# LC resonator: response of charge and flux fluctuations

**Model.** The aluminium resonator is treated as a lossless circuit with constant $L$ and $C$. With inductor flux $\Phi$ and capacitor charge $Q$,

$$H=\frac{Q^2}{2C}+\frac{\Phi^2}{2L},\qquad [\Phi,Q]=i\hbar .$$

Define $\omega=1/\sqrt{LC}$ and $Z=\sqrt{L/C}$. Here $\Phi$ plays the part of position, $Q$ of momentum and $C$ of mass.

**Question.** The circuit has $\omega/2\pi=$ 5 GHz, an assumed $Z=$ 50 Ω, and is in its ground state. How do $\Delta\Phi$, $\Delta Q$ and the energy respond to each change?

1. $C$ grows by a factor $g=$ 1.2, $L$ fixed.
2. $L$ grows by $g$, $C$ fixed.
3. $L$ and $C$ both grow by $g$.
4. $Z$ grows by $g$, $\omega$ fixed.
5. The state changes from $n=0$ to $n=1$, circuit fixed.

Changes 1–4 compare the ground states of the old and new circuits.

## Ladder solution

Set $a=(\Phi+iZQ)/\sqrt{2\hbar Z}$. Then $[a,a^\dagger]=1$ and

$$H=\hbar\omega\left(a^\dagger a+\tfrac12\right).$$

- If $a^\dagger a|\nu\rangle=\nu|\nu\rangle$ with unit norm, then $\nu=\|a|\nu\rangle\|^2\ge0$.
- $a$ lowers $\nu$ by 1. Repeated lowering must stop before $\nu$ turns negative, and it stops at $\nu=0$. Hence $\nu=n=0,1,2,\dots$
- $a|0\rangle=0$ has the normalisable solution $\psi_0\propto e^{-\Phi^2/(2\hbar Z)}$.
- $\|a^\dagger|n\rangle\|^2=n+1$ gives $|n\rangle=(a^\dagger)^n|0\rangle/\sqrt{n!}$.

Invert the definition of $a$:

$$\Phi=\sqrt{\tfrac{\hbar Z}{2}}\,(a+a^\dagger),\qquad Q=-i\sqrt{\tfrac{\hbar}{2Z}}\,(a-a^\dagger).$$

Both means vanish in $|n\rangle$. In the squares, $aa^\dagger+a^\dagger a$ contributes $2n+1$, so

$$\Delta\Phi^2=\left(n+\tfrac12\right)\hbar Z,\qquad \Delta Q^2=\left(n+\tfrac12\right)\frac{\hbar}{Z},\qquad \Delta\Phi\,\Delta Q=\left(n+\tfrac12\right)\hbar .$$

Since $1/(ZC)=Z/L=\omega$, the capacitor and the inductor each hold $E_n/2$ on average.

## Reasoning

$Z$ divides the fluctuations between flux and charge, $\omega$ sets the energy scale, and $n$ sets the uncertainty product.

1. $Z$ and $\omega$ fall: flux narrows, charge widens, energy falls.
2. $Z$ rises and $\omega$ falls: flux widens, charge narrows, energy falls.
3. $Z$ stays and $\omega$ falls: both widths stay, energy falls.
4. $Z$ rises and $\omega$ stays: flux widens, charge narrows, energy stays.
5. $n$ rises: both widths and the energy rise.

## Calculation

Initial values for the model circuit:

- $\Delta\Phi=$ 0.0248 $\times\,h/2e$
- $\Delta Q=$ 6.41 $e$
- $E_0=$ 0.0103 meV

At fixed $n$,

$$\Delta\Phi\propto(L/C)^{1/4},\qquad \Delta Q\propto(C/L)^{1/4},\qquad E_n\propto(LC)^{-1/2}.$$

Ratios of new to old values:

| Change | $\Delta\Phi$ | $\Delta Q$ | Energy |
|---|---|---|---|
| 1. $C\to gC$ | 0.955 | 1.05 | 0.913 |
| 2. $L\to gL$ | 1.05 | 0.955 | 0.913 |
| 3. both $\to g\,\times$ | 1 | 1 | 0.833 |
| 4. $Z\to gZ$ | 1.10 | 0.913 | 1 |
| 5. $n=0\to1$ | 1.73 | 1.73 | 3 |

Changes 1–4 leave $\Delta\Phi\,\Delta Q=\hbar/2$. Change 5 triples it to $3\hbar/2$.

Changing the circuit keeps the fluctuations on the curve $\Delta\Phi\,\Delta Q=\hbar/2$, whereas exciting the state takes them off it. The plot shows both widths relative to their initial values, with $g=$ 1.2 for changes 1–4. Changes 1, 2 and 4 move the point along the curve, change 3 leaves it in place, and change 5 raises both widths by the same factor.

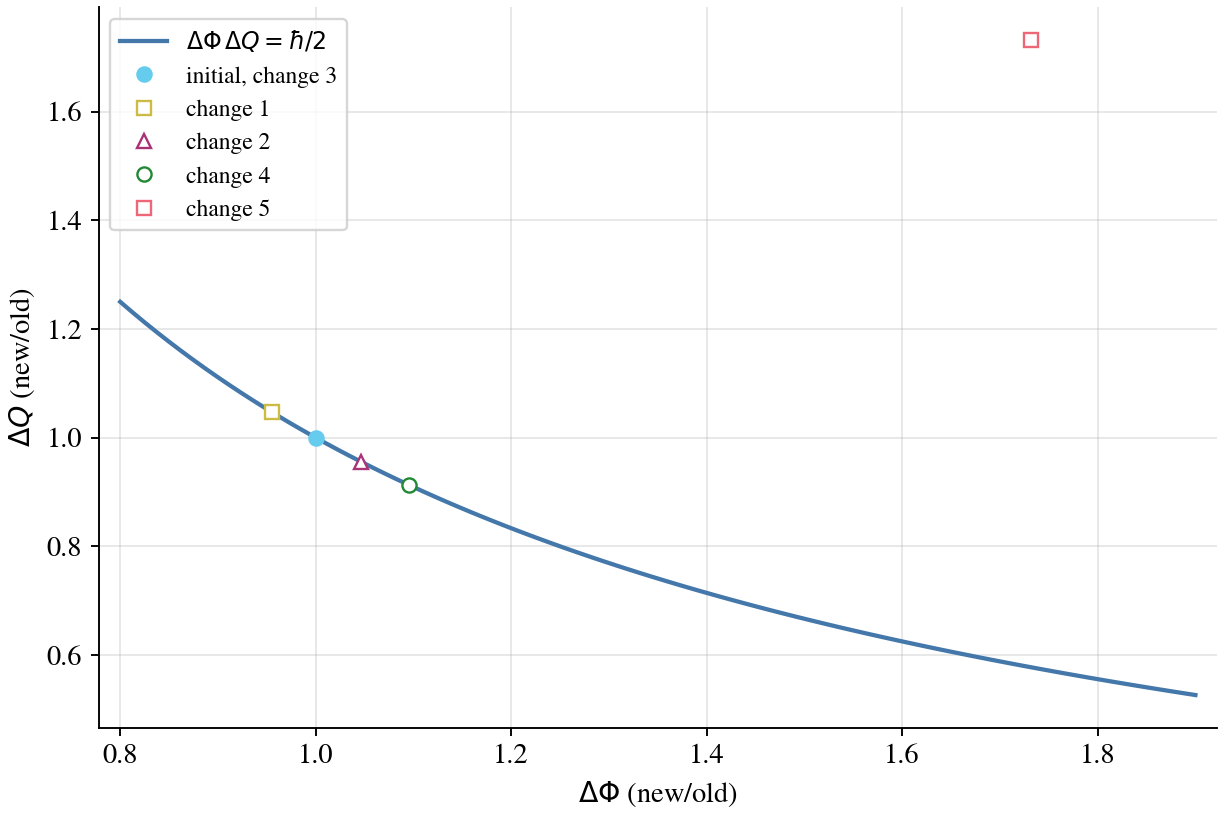

